Wavevector-dependent susceptibility and correlation length in mean-field theory

1. Model and conventions

N Ising spins s_i = ±1 occupy the sites R_i of a d-dimensional Bravais lattice with periodic boundaries. Their energy is

    H = −(1/2) Σ_ij J_ij s_i s_j − Σ_i h_i s_i.   (1)

The double sum runs over ordered pairs, so each bond contributes −J_ij s_i s_j once, and a positive J_ij favours parallel spins. The field h_i has the dimension of an energy. The temperature is T > 0, k is Boltzmann's constant and β = 1/(kT).

The couplings depend on the separation R = R_i − R_j, and we write J_ij = J_R. They are real, even in R and not all zero, and they vanish for R = 0 and beyond a finite range. The Fourier convention is

    f(q) = Σ_i f_i exp(−iq·R_i),   f_i = (1/N) Σ_q f(q) exp(iq·R_i),

where q runs over the N allowed wavevectors of the first Brillouin zone. An i in a subscript labels a site; as a factor in an exponent it is the imaginary unit. The limit N → ∞ is understood wherever q is continuous. The transform of the couplings,

    J(q) = Σ_R J_R cos(q·R),   (2)

is real and even. The symbol J(0) means its value at q = 0, the sum of all couplings of one spin. The zone average of J(q) is the coupling at R = 0, which vanishes. Since J(q) is not identically zero, its maximum is positive.

2. The mean-field equation

By the Gibbs variational principle, the mean energy minus T times the entropy of any trial distribution is an upper bound on the free energy. The mean-field approximation consists in minimising this bound over distributions in which the spins are independent. Spin i then takes the value s_i with probability (1 + m_i s_i)/2, where m_i is its mean. The mean of s_i s_j is m_i m_j for i ≠ j, and the entropies of the sites add, so the bound is

    F = −(1/2) Σ_ij J_ij m_i m_j − Σ_i h_i m_i + kT Σ_i φ(m_i),   (3)

    φ(m) = [(1 + m)/2] ln[(1 + m)/2] + [(1 − m)/2] ln[(1 − m)/2].

Differentiation gives φ′(m) = artanh m and φ″(m) = 1/(1 − m²). Integrating the geometric series for φ″ twice gives

    φ(m) = −ln 2 + m²/2 + m⁴/12 + …,   (4)

in which the further terms are even powers with positive coefficients. Because φ′ diverges at m = ±1, the minimum of F has all |m_i| < 1 and satisfies ∂F/∂m_i = 0. This condition reads kT artanh m_i = h_i + Σ_j J_ij m_j, or

    m_i = tanh[β(h_i + Σ_j J_ij m_j)].   (5)

3. Linear response of a uniform state

Take a uniform field h and a uniform solution m = tanh[β(h + J(0)m)]. Add a small field δh_i, which changes the means to m + δm_i. The derivative of tanh is 1 − tanh², which equals 1 − m² in the unperturbed state. To first order, (5) becomes

    δm_i = β(1 − m²)(δh_i + Σ_j J_ij δm_j).   (6)

Multiply by exp(−iq·R_i) and sum over i. In the coupling term write R_i = R_j + R; the double sum then factorises into J(q) δm(q). Different wavevectors therefore decouple:

    δm(q) = β(1 − m²)[δh(q) + J(q) δm(q)].

Solving for δm(q) gives the wavevector-dependent susceptibility χ(q) = δm(q)/δh(q):

    χ(q) = (1 − m²)/[kT − (1 − m²)J(q)].   (7)

It has the dimension of an inverse energy and is the Fourier transform of the response ∂m_i/∂h_j.

The same function decides the stability of the state. The second derivatives of (3) form the matrix kT δ_ij/(1 − m²) − J_ij. Its eigenvectors are plane waves, with eigenvalues kT/(1 − m²) − J(q) = 1/χ(q). At fixed field, a small distortion therefore changes F, to second order, by

    ΔF = (1/(2N)) Σ_q |δm(q)|²/χ(q).   (8)

The uniform state is locally stable if the denominator of (7) is positive at every q, and unstable if it is negative at some q. We use (7) under the first condition.

4. Order sets in at the maximum of J(q)

Set all h_i = 0. The disordered state m_i = 0 then solves (5) at every temperature, with F = F₀ = −NkT ln 2. Let Q be a wavevector at which J(q) takes its maximum, and define

    kTc = J(Q).   (9)

To show that Tc is the transition temperature, take any pattern m_i and let μ = (1/N) Σ_i m_i² be its mean square. Parseval's theorem gives

    Σ_ij J_ij m_i m_j = (1/N) Σ_q J(q)|m(q)|² ≤ J(Q) Nμ.   (10)

By (4), φ(m) ≥ −ln 2 + m²/2 + m⁴/12, and by the Cauchy–Schwarz inequality Σ_i m_i⁴ ≥ Nμ². Inserting these three bounds into (3) yields

    (F − F₀)/N ≥ (1/2) k(T − Tc) μ + (1/12) kT μ².   (11)

For T ≥ Tc the right side is positive for every nonzero pattern, so the disordered state is the global minimum. For T < Tc the eigenvalue 1/χ(Q) = k(T − Tc) is negative, and by (8) a small wave proportional to cos(Q·R_i) lowers F. The minimum then has F < F₀, and (11) forces μ < 6(Tc − T)/T. Order thus appears at Tc and grows continuously from zero.

Above Tc, equation (7) with m = 0 can be written

    χ(q) = 1/[k(T − Tc) + J(Q) − J(q)].   (12)

As T falls to Tc, χ diverges as 1/[k(T − Tc)] at the maxima of J(q) and stays finite at all other wavevectors. If no coupling is negative, (2) gives J(q) ≤ J(0), and the instability is ferromagnetic, with Q = 0.

5. Correlations from the response

In the Boltzmann distribution of (1), differentiating the thermal average ⟨s_i⟩ with respect to h_j brings down βs_j in both the numerator and the partition function. The result is the fluctuation–response relation

    G_ij = ⟨s_i s_j⟩ − ⟨s_i⟩⟨s_j⟩ = kT ∂⟨s_i⟩/∂h_j.   (13)

We define the mean-field correlation function by putting the mean-field response ∂m_i/∂h_j on the right of (13). In a uniform state it depends on the separation, G_ij = G_R, and its transform is

    G(q) = kT χ(q) = (1 − m²)/[1 − y(q)],   y(q) = β(1 − m²)J(q).   (14)

The on-site value of G is the zone average of (14). Write 1/(1 − y) = 1 + y + y²/(1 − y). The average of y vanishes, and y < 1 in a stable state, so the on-site value exceeds 1 − m², which is the value that s_i² = 1 requires. The mean-field G thus violates this sum rule by a term that begins at second order in βJ.

6. The correlation length

We add three premises: the maximum of J(q) lies at q = 0 and nowhere else in the zone; the lattice and the couplings have cubic symmetry (hypercubic in d dimensions); and Σ_R J_R R² > 0. Then kTc = J(0). The reduced temperature is t = (T − Tc)/Tc.

Expanding the cosine in (2) gives J(q) = J(0) − (1/2) Σ_R J_R (q·R)² + O(q⁴). For two different Cartesian components X and Y of R, reflection symmetry gives Σ_R J_R XY = 0, and the equivalence of the axes gives Σ_R J_R X² = (1/d) Σ_R J_R R². Hence

    J(q) = J(0)[1 − ξ₀²q² + O(q⁴)],   ξ₀² = Σ_R J_R R²/[2d J(0)].   (15)

The length ξ₀ depends on the couplings and not on the temperature. From (7), 1/χ(q) = 1/χ(0) + J(0) − J(q), and inserting (15) gives

    χ(q) = χ(0)/[1 + ξ²q² + O(q⁴)],   (16)

    ξ² = J(0) χ(0) ξ₀² = ξ₀²/[(1 + t)/(1 − m²) − 1].   (17)

Without the O(q⁴) term, (16) is the Ornstein–Zernike form, a Lorentzian of half-width 1/ξ. The omitted term is ξ² times a temperature-independent function of order q⁴, so at fixed qξ it vanishes as 1/ξ² when ξ grows.

To see what ξ measures in real space, expand G(q) = Σ_R G_R cos(q·R) in the same way. The moments of G_R converge, because in a stable state G(q) is analytic and periodic. Comparing the q² term with (16) gives

    ξ² = Σ_R R² G_R/(2d Σ_R G_R).

Thus ξ is the second-moment correlation length.

Above Tc in zero field, m = 0, and (17) gives for every t > 0

    χ(0) = 1/(kTc t),   ξ₊ = ξ₀/√t.   (18)

Below Tc in zero field we first need the state. By (10), F ≥ Σ_i [−J(0)m_i²/2 + kT φ(m_i)], with equality for a uniform pattern. The minimum is therefore reached by a uniform m, which is nonzero by section 4. We take the positive one of the two solutions ±m. Equation (5) becomes

    1 + t = m/artanh m = 1 − m²/3 + O(m⁴).

Since artanh m < m/(1 − m²) for 0 < m < 1, the denominator of (17) is positive and the state is stable. Inverting the series gives m² = 3|t| + O(t²), so that

    (1 + t)/(1 − m²) − 1 = −|t| + 3|t| + O(t²) = 2|t| + O(t²).

Up to relative corrections of order |t|,

    χ(0) = 1/(2kTc|t|),   ξ₋ = ξ₀/√(2|t|).   (19)

On both sides of the transition χ(0) diverges as |t| to the power −1 and ξ as |t| to the power −1/2. At equal distances |t| above and below Tc, the length ξ₀ cancels from the ratio:

    ξ₊/ξ₋ → √2 as |t| → 0.   (20)

7. Nearest neighbours on a hypercubic lattice

Let each spin couple with strength J > 0 to its z = 2d neighbours at distance a. Then

    J(q) = 2J[cos(q₁a) + … + cos(q_d a)],   kTc = zJ.

The second moment is Σ_R J_R R² = zJa², so (15) gives ξ₀² = a²/(2d) = a²/z. Equations (18) and (19) become

    ξ₊ = a/√(zt) for t > 0,   ξ₋ ≈ a/√(2z|t|) for t → 0 from below.   (21)

On this lattice we can also find the decay of the correlations with distance. For m = 0, equations (6) and (13) give kT G_ij − Σ_l J_il G_lj = kT δ_ij. Let g_n be the sum of G_ij over all sites i in the lattice plane that is normal to one axis and lies n spacings from site j. A site has z − 2 neighbours in its own plane and one in each adjacent plane. Summing over the plane, dividing by J and using kT = zJ(1 + t) gives

    (2 + zt) g_n − g_(n+1) − g_(n−1) = z(1 + t) δ_n0.   (22)

Try the decaying form g_n = g₀ exp(−κa|n|). The equations with n ≠ 0 require 2 cosh(κa) = 2 + zt, and the equation with n = 0 fixes g₀. Using cosh x − 1 = 2 sinh²(x/2),

    2 sinh(κa/2) = √(zt) = a/ξ₊,   g₀ = z(1 + t)/[2 sinh(κa)].   (23)

The plane sums decay exponentially over the length 1/κ. As t → 0, κa becomes small and κξ₊ → 1, so the decay length and the second-moment length coincide in that limit.

8. Binary alloys: the Krivoglaz–Clapp–Moss formula

Let each site of a rigid lattice hold an atom A or B, with n_i = (1 + s_i)/2 equal to 1 for A and 0 for B. Assume finite-range pair energies V_AA, V_BB and V_AB that are even functions of the separation. A pair of sites then has the energy

    V_AA n_i n_j + V_BB (1 − n_i)(1 − n_j) + V_AB [n_i(1 − n_j) + n_j(1 − n_i)].

The coefficient of n_i n_j is V_R = V_AA + V_BB − 2V_AB, which defines our ordering energy. Since n_i n_j = (1 + s_i + s_j + s_i s_j)/4, comparison with (1) gives J_R = −V_R/4. The terms linear in s_i are the same on every site. Together with the difference of the chemical potentials they form a uniform field h, which we choose to give the concentration c = (1 + m)/2 of A. Then 1 − m² = 4c(1 − c).

The Warren–Cowley short-range-order parameters are defined by α_R = (⟨n_i n_j⟩ − c²)/[c(1 − c)]. The numerator is G_R/4, so α_R = G_R/(1 − m²). Substitution in (14) gives the Krivoglaz–Clapp–Moss formula

    α(q) = 1/[1 + c(1 − c)V(q)/(kT)].   (24)

It applies to a uniform alloy whose denominator is positive at every q, that is, for kT > −c(1 − c) min V(q). The short-range order peaks at the minimum of V(q), which is the maximum of J(q). By section 5, the zone average of (24) exceeds the value 1 that the definition of α_R requires at R = 0. Dividing (24) by that average restores the sum rule and changes neither the position nor the width of the peak.

9. Vector spins above Tc

Replace the Ising variables by dimensionless quantum spins of length S, with bond energy −J_ij S_i·S_j and a field term −h_i times the spin component along a fixed axis. Let m_i be the mean of that component. The trial state is now a product of single-site density matrices. With the other sites held fixed, the variational free energy of site i is that of a free spin in the field b_i = h_i + Σ_j J_ij m_j, and it is minimised by the thermal state in that field. With M running from −S to S in unit steps,

    m_i = Σ_M M exp(βb_i M)/Σ_M exp(βb_i M) = βC b_i + O(b_i³),

    C = Σ_M M²/(2S + 1) = S(S + 1)/3.

To first order about the disordered state this is (6) with C in place of 1 − m². The transverse components obey the same linear equation without a source and vanish while that state is stable. Defining Tc as the temperature at which it loses stability, we obtain

    χ(q) = C/[kT − C J(q)],   kTc = C J(Q).   (25)

Under the premises of section 6, kT/C = J(0)(1 + t), and therefore

    χ(q) = 1/[t J(0) + J(0) − J(q)].   (26)

The spin length has dropped out, and (26) is identical to the Ising result (12) with Q = 0. Hence ξ₊ = ξ₀/√t holds for every S, with ξ₀ given by (15).

10. The face-centred cubic lattice with J₁ and J₂

From here on, a is the edge of the conventional cube of an fcc lattice. Each site has 12 nearest neighbours, at (a/2)(±1, ±1, 0) and its permutations, with coupling J₁ > 0. It has 6 second neighbours, at a(±1, 0, 0) and its permutations, with coupling J₂. Put u = cos(q_x a/2), v = cos(q_y a/2) and w = cos(q_z a/2).

The four nearest neighbours in the xy plane contribute 4J₁uv to (2). The two second neighbours on the x axis contribute 2J₂ cos(q_x a) = 2J₂(2u² − 1). Adding the other planes and axes gives

    J(q) = 4J₁(uv + vw + wu) + 4J₂(u² + v² + w²) − 6J₂,   (27)

so that J(0) = 12J₁ + 6J₂. To locate the maximum, use the identity

    uv + vw + wu = u² + v² + w² − D/2,   D = (u − v)² + (v − w)² + (w − u)².

It turns (27) into

    J(0) − J(q) = 4(J₁ + J₂)(3 − u² − v² − w²) + 2J₁D.   (28)

For J₂ > −J₁ neither term is negative. Both vanish when u = v = w = ±1, which picks out the reciprocal lattice vectors, all equivalent to q = 0. The order is then ferromagnetic. For J₂ < −J₁ the first term is lowest at u = v = w = 0, where D vanishes too. The instability then occurs at Q = (π/a)(1, 1, 1) and its equivalents, a wave whose sign alternates between successive (111) planes.

In the ferromagnetic case the squared neighbour distances are a²/2 and a², so Σ_R J_R R² = 6(J₁ + J₂)a² > 0, and the premises of section 6 hold. With d = 3 and r = J₂/J₁, equations (15), (18) and (25) give

    kTc = 6C J₁(2 + r),   ξ₀ = a √[(1 + r)/(6(2 + r))],   ξ₊ = ξ₀/√t.   (29)

Along a cube axis, q = (q, 0, 0), we have v = w = 1, and the zone boundary lies at q = 2π/a. Equations (26) and (28) reduce to

    χ(q)/χ(0) = 1/(1 + [8(1 − cos(qa/2)) + 4r sin²(qa/2)]/[6(2 + r)t]).   (30)

11. Numerical illustration: a J₁–J₂ model of EuO above Tc

EuO has the rock-salt structure, so its Eu sites form an fcc lattice. We use the compiled lattice constant a = 5.144 Å (Söllinger 2010) and the compiled ferromagnetic Curie temperature Tc = 69.3 K (arXiv:1003.2039). On these sites we place the isotropic spins of section 9, with an assumed length S = 3.5 and an assumed ratio r = 0.25, and with no couplings beyond the second shell. We fix J₁ by requiring the mean-field Tc to equal the compiled value. The numbers that follow belong to this model and are not measured properties of EuO.

The spin factor is C = 5.25. With each bond counted once, (29) gives

    J₁/k = 0.978 K,   J₂/k = 0.244 K,   ξ₀ = 1.57 Å.

At fixed a and Tc, the second shell multiplies ξ₀ by √[2(1 + r)/(2 + r)] = 1.05 relative to a model with nearest neighbours alone.

Take T = 72 K, for which t = 0.0390. The uniform susceptibility is χ(0) = C/[k(T − Tc)] = 22.6 meV⁻¹, which is 26.7 times the free-spin value C/(kT). The correlation length is

    ξ₊ = 7.93 Å,

or 2.18 nearest-neighbour distances a/√2. The table compares the lattice result (30) with the Lorentzian 1/(1 + ξ₊²q²) along a cube axis.

    qa/(2π) | q in Å⁻¹ | χ(q)/χ(0) from (30) | Lorentzian
    1/10 | 0.122 | 0.519 | 0.516
    1/4 | 0.305 | 0.156 | 0.146
    1/2 | 0.611 | 0.0552 | 0.0409
    1 | 1.22 | 0.0318 | 0.0105

The lattice values lie above the Lorentzian, because both couplings are positive and 1 − cos x ≤ x²/2 then makes J(0) − J(q) no larger than its quadratic term. Solving (30) for χ(q)/χ(0) = 1/2 gives a half-width of 0.1270 Å⁻¹, to be compared with 1/ξ₊ = 0.1261 Å⁻¹. At this temperature the half-width of the model's peak equals the inverse correlation length to within one per cent.

The lattice result (30) is compared with the Lorentzian in the figure, on a logarithmic scale from the zone centre to the zone boundary along a cube axis, at T = 72 K and r = 0.25. The two curves nearly coincide down to half maximum, near q = 1/ξ₊, and separate in the tail. There the lattice result levels off while the Lorentzian keeps falling, so that at the zone boundary the lattice value is 3.0 times the Lorentzian one.

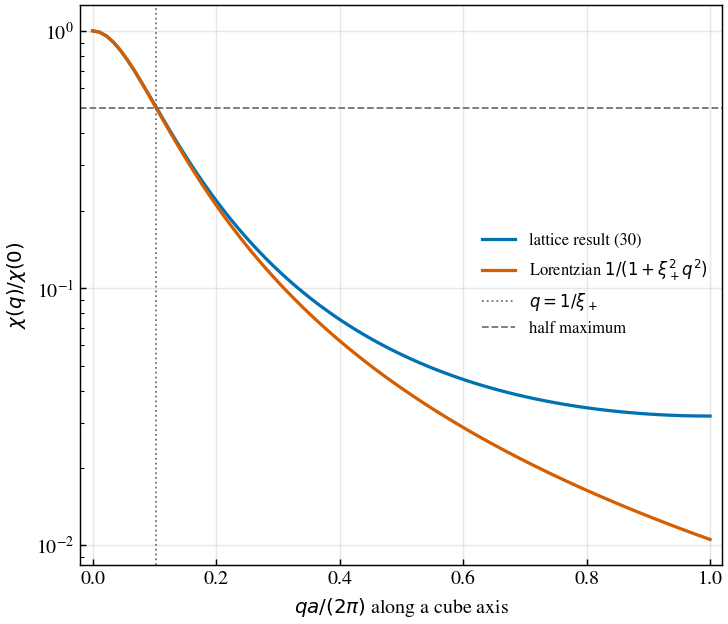

